# Lambert-function charge of a reverse-body-biased silicon pMOS in weak inversion

## Problem

A long-channel silicon pMOS sits in a uniformly doped n-well whose potential is above that of the source. Find its inversion charge and drain current from the linearised charge-voltage relation.

**Terminal potentials**, all against circuit ground:

| Terminal | Symbol | Potential |
|---|---|---|
| n-well | $\varphi_W$ | 1.7 V |
| source | $\varphi_S$ | 1.2 V |
| drain | $\varphi_D$ | 1.15 V |
| gate | $\varphi_G$ | 0.95 V |

**Device data:**

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| temperature | $T$ | 300 K | given |
| donor density of the well | $N_D$ | 10¹⁷ cm⁻³ | given |
| insulator thickness | $t_{ox}$ | 5 nm | given |
| channel width over length | $W/L$ | 10 | given |
| relative permittivity of silicon | $\varepsilon_r$ | 11.7 | compiled value, 300 K, Ioffe Institute |
| relative permittivity of the gate insulator | $\varepsilon_{ox}$ | 3.9 | assumed |
| intrinsic carrier density | $n_i$ | 10¹⁰ cm⁻³ | assumed |
| flat-band voltage, well minus gate | $V_{FB}$ | −0.9 V | assumed |
| hole mobility in the channel | $\mu$ | 100 cm² V⁻¹ s⁻¹ | assumed |

**Conventions.** Voltages are counted downwards from the well, so that the p-channel equations have positive variables:

$$V_G=\varphi_W-\varphi_G,\qquad V_S=\varphi_W-\varphi_S,\qquad V_D=\varphi_W-\varphi_D .$$

Here $V_S>0$ is the reverse body bias. At a point of the channel, $V=\varphi_W-\varphi_p$, where $\varphi_p$ is the hole quasi-Fermi potential; it runs from $V_S$ at the source to $V_D$ at the drain. The hole charge per area is $Q>0$, the elementary charge is $e$, and $\phi_t=k_BT/e$. Weak inversion means $q<$ 0.1 for the scaled charge $q$ defined below. Drain current is positive when holes flow from source to drain.

**Required:**

1. the pinch-off voltage $V_P$;
2. the scaled charge at both channel ends, and the hole density per area at the source;
3. the drain current;
4. the gate-voltage change per decade of source charge, from the local slope;
5. the factor by which the body bias reduces the current, compared with a well tied to the source.

## Result

With $C_{ox}=\varepsilon_{ox}\varepsilon_0/t_{ox}$ and $q=Q/(2nC_{ox}\phi_t)$, the charge obeys

$$2q+\ln q=\frac{V_P-V}{\phi_t},\qquad q=\frac12\,W_0\!\left(2\,e^{(V_P-V)/\phi_t}\right),$$

where $W_0$ is the principal Lambert function. The slope factor $n$ and the pinch-off voltage follow from the surface band bending $\psi_P$ at which the hole charge vanishes:

$$n=1+\frac{\gamma}{2\sqrt{\psi_P}},\qquad V_P=\psi_P-2\phi_F-\phi_t\ln\frac{2n}{n-1},$$

with $\gamma=\sqrt{2e\varepsilon_r\varepsilon_0N_D}/C_{ox}$ and $\phi_F=\phi_t\ln(N_D/n_i)$. The answers for this model device are:

1. $V_P$ = 0.4339 V.
2. $q_S$ = 0.0677 and $q_D$ = 0.0110; the source end holds 1.68 × 10¹⁰ holes per cm².
3. $I_D$ = 6.29 × 10⁻⁸ A.
4. 75.9 mV per decade.
5. The body bias divides the current by 6.90.

## Derivation

The premises are uniform doping with complete ionisation, Boltzmann statistics, a depletion layer free of electrons, a hole layer thin enough to be treated as a sheet, a quasi-Fermi potential constant in depth, a gradual channel, and constant mobility.

### Hole charge in terms of band bending

Let $\psi(x)$ be the electrostatic potential of the neutral well minus that at depth $x$; its surface value is $\psi_s$. The neutral well has the electron density $N_D$, so its electrostatic potential lies $\phi_F$ above $\varphi_W$ on the scale where $p=n_i$ at $\varphi_p$. The hole density is therefore

$$p=n_i\,e^{(\psi-\phi_F-V)/\phi_t}=N_D\,e^{(\psi-2\phi_F-V)/\phi_t}.$$

The Poisson equation is $\varepsilon_r\varepsilon_0\,\psi''=e(N_D+p)$. Multiplying by $2\psi'$ and integrating from the field-free edge, $\psi=0$, to the surface gives the squared surface field

$$F_s^2=\frac{2eN_D}{\varepsilon_r\varepsilon_0}\left[\psi_s+\phi_t\left(e^{a}-e^{a-\psi_s/\phi_t}\right)\right],\qquad a=\frac{\psi_s-2\phi_F-V}{\phi_t}.$$

The second exponential is smaller than the first by the factor $e^{-\psi_s/\phi_t}$ and is dropped. By Gauss's law the total silicon charge per area is $\varepsilon_r\varepsilon_0F_s$. In the sheet picture the donors supply $\gamma C_{ox}\sqrt{\psi_s}$ of it, and the holes supply the rest:

$$Q=\gamma C_{ox}\left[\sqrt{\psi_s+\phi_te^{a}}-\sqrt{\psi_s}\right].\tag{1}$$

To first order in $\phi_te^a/\psi_s$ this is

$$Q=\frac{\gamma C_{ox}\phi_t}{2\sqrt{\psi_s}}\,e^{a}.\tag{2}$$

### Linearisation

The voltage from well to gate is the sum of the flat-band voltage, the band bending and the insulator drop:

$$V_G=V_{FB}+\psi_s+\gamma\sqrt{\psi_s}+\frac{Q}{C_{ox}}.\tag{3}$$

Setting $Q=0$ gives a quadratic equation for $\sqrt{\psi_P}$, whose positive root is

$$\sqrt{\psi_P}=\sqrt{V_G-V_{FB}+\frac{\gamma^2}{4}}-\frac{\gamma}{2}.$$

At fixed $V_G$, equation (3) gives $dQ/d\psi_s=-C_{ox}\,[1+\gamma/(2\sqrt{\psi_s})]$. At $\psi_P$ the bracket equals $n$, and the tangent there is

$$Q=nC_{ox}(\psi_P-\psi_s),\qquad\text{so}\qquad \psi_s=\psi_P-2\phi_tq.\tag{4}$$

The prefactor of (2) is likewise evaluated at $\psi_P$, where $\gamma/(2\sqrt{\psi_P})=n-1$. Inserting (4) into the exponent gives

$$2nC_{ox}\phi_t\,q=(n-1)C_{ox}\phi_t\,\exp\!\left(\frac{\psi_P-2\phi_F-V}{\phi_t}-2q\right).$$

Division by $2nC_{ox}\phi_t$ and a logarithm yield

$$2q+\ln q=\frac{\psi_P-2\phi_F-V}{\phi_t}+\ln\frac{n-1}{2n}=\frac{V_P-V}{\phi_t}.\tag{5}$$

This fixes the additive constant in $V_P$ as stated in the result.

### Lambert solution

Write $v=(V_P-V)/\phi_t$. Exponentiating (5) gives $q\,e^{2q}=e^{v}$, and multiplying by 2 gives

$$(2q)\,e^{2q}=2e^{v}.$$

The function $we^w$ is negative for $w<0$ and rises from zero without bound for $w\ge0$. A positive right-hand side therefore has one real solution, $w=W_0(2e^v)$, and $q=w/2$.

The same relation shows what the pure exponential law $q\approx e^v$ does: it exceeds the Lambert value by the factor $e^{2q}$.

### Current

Drift and diffusion, joined by the Einstein relation, carry the current

$$I_D=\mu W\left(Q\frac{d\psi_s}{dy}-\phi_t\frac{dQ}{dy}\right),$$

with $y$ pointing from source to drain. From (4), $d\psi_s=-2\phi_t\,dq$, so

$$I_D\,dy=-2n\mu WC_{ox}\phi_t^2\,(2q+1)\,dq .$$

In steady state $I_D$ is the same at every $y$. Integration over the channel length gives

$$I_D=2n\mu C_{ox}\phi_t^2\,\frac{W}{L}\left[(q_S^2+q_S)-(q_D^2+q_D)\right].\tag{6}$$

### Gate slope

Equation (3) at $Q=0$ gives $dV_G/d\psi_P=n$. The definition of $n$ gives $dn/d\psi_P=-(n-1)/(2\psi_P)$, and hence

$$\frac{d}{d\psi_P}\ln\frac{n-1}{2n}=\frac{1}{n(n-1)}\frac{dn}{d\psi_P}=-\frac{1}{2n\psi_P}.$$

The pinch-off voltage thus follows the gate as

$$\frac{dV_P}{dV_G}=\frac1n\left(1-\frac{\phi_t}{2n\psi_P}\right).\tag{7}$$

Differentiating (5) at fixed $V$ gives $d\ln q/dV_P=1/[\phi_t(1+2q)]$. The gate-voltage change per decade of $q_S$, at the local slope and with well and source held fixed, is

$$S=\ln 10\;\frac{n\phi_t\,(1+2q_S)}{1-\phi_t/(2n\psi_P)}.\tag{8}$$

## Numerical solution

**Voltages and device constants.** The well-referred voltages are $V_G$ = 0.750 V, $V_S$ = 0.500 V and $V_D$ = 0.550 V. The thermal voltage is $\phi_t$ = 0.02585 V. The insulator capacitance is $C_{ox}$ = 0.00691 F m⁻², and the body factor is $\gamma$ = 0.2638 V$^{1/2}$. The doping gives $2\phi_F$ = 0.8334 V.

**1. Pinch-off voltage.** The gate drive beyond flat band is $V_G-V_{FB}$ = 1.65 V. The quadratic root gives $\psi_P$ = 1.3441 V, and then $n$ = 1.1138. The logarithmic term is $\phi_t\ln[2n/(n-1)]$ = 0.0769 V. Therefore

$V_P$ = 1.3441 V − 0.8334 V − 0.0769 V = 0.4339 V.

**2. Charge.** At the source,

$(V_P-V_S)/\phi_t$ = (0.4339 V − 0.5000 V) / 0.02585 V = -2.558.

The Lambert argument is $2e^{v_S}$ = 0.1550, with $W_0$ = 0.1353, so $q_S$ = 0.06767. At the drain, $v_D$ = -4.492 and $q_D$ = 0.01096. Both ends are in weak inversion by the stated convention.

The charge scale is $2nC_{ox}\phi_t$ = 3.98 × 10⁻⁴ C m⁻². Multiplication by $q_S$ gives $Q_S$ = 2.69 × 10⁻⁵ C m⁻², and division by $e$ gives 1.68 × 10¹⁰ holes per cm².

The pure exponential would give $e^{v_S}$ = 0.07748 at the source. This is 14.5 percent above the Lambert value, in agreement with the factor $e^{2q_S}$.

**3. Current.** The prefactor of (6) is $2n\mu C_{ox}\phi_t^2W/L$ = 1.03 × 10⁻⁶ A. The bracket is 0.07225 − 0.01108 = 0.06118. Their product is $I_D$ = 6.29 × 10⁻⁸ A.

**4. Gate slope.** Equation (8) gives $S$ = 75.9 mV per decade. The factor $1+2q_S$ = 1.135 is the part of this slope that the pure exponential law misses.

**5. Effect of the body bias.** Tying the well to the source sets $V_S=0$ and lowers $V_G$ and $V_D$ by the former body bias. The same formulas then give:

| Quantity | Well at 1.7 V | Well at 1.2 V |
|---|---|---|
| $\psi_P$ (V) | 1.34 | 0.900 |
| $n$ | 1.11 | 1.14 |
| $(V_P-V_S)/\phi_t$ | −2.56 | −0.228 |
| $q_S$ | 0.0677 | 0.376 |
| $q_D$ | 0.0110 | 0.0951 |
| $I_D$ (A) | 6.29 × 10⁻⁸ | 4.34 × 10⁻⁷ |

The current ratio is 6.90. Without body bias the source end lies above the weak-inversion limit. The Lambert formula is used at both channel ends in both cases.

The direction of the change follows from (7). Raising the well raises $V_G$ and $V_S$ equally, but $V_P$ follows $V_G$ with a slope below 1, because $n>1$. Hence $V_P-V_S$ falls, and the source charge falls with it.

## Check against the unlinearised sheet equation

Equations (1) and (3) can be solved together for $\psi_s$ at the source, with neither the tangent (4) nor the first-order form (2):

$$V_G-V_{FB}-\psi_s=\gamma\sqrt{\psi_s+\phi_t\,e^{(\psi_s-2\phi_F-V_S)/\phi_t}} .$$

The root is $\psi_s$ = 1.3407 V. Equation (3) then gives the hole charge, which in the same scale is 0.06738. The Lambert value 0.06767 differs from it by 0.44 percent. At this bias point, that difference is the combined effect of the tangent, the first-order expansion and the fixed prefactor.

The Lambert charge at the source stays close to the unlinearised solution as the gate potential is varied, whereas the pure exponential $e^{v_S}$ rises far above both once the weak-inversion limit is passed. All three are plotted in the scale of $q$, with the well held at 1.7 V and the source at 1.2 V. Towards higher gate potential, deeper in weak inversion, the three curves merge.

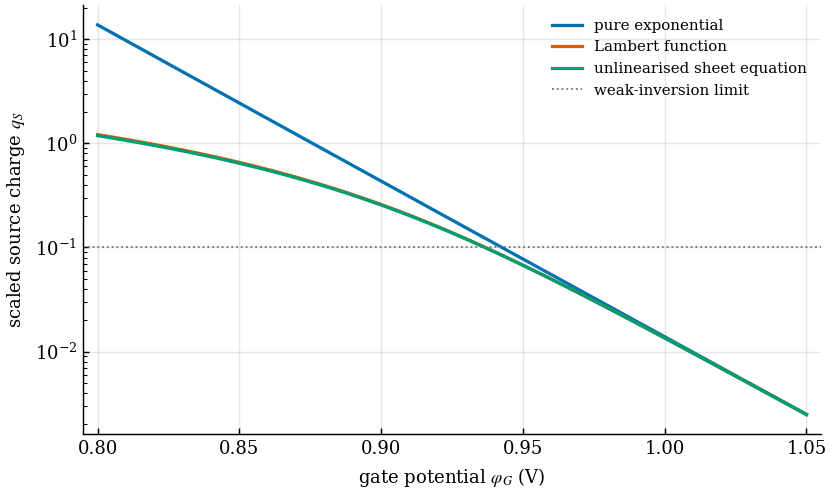

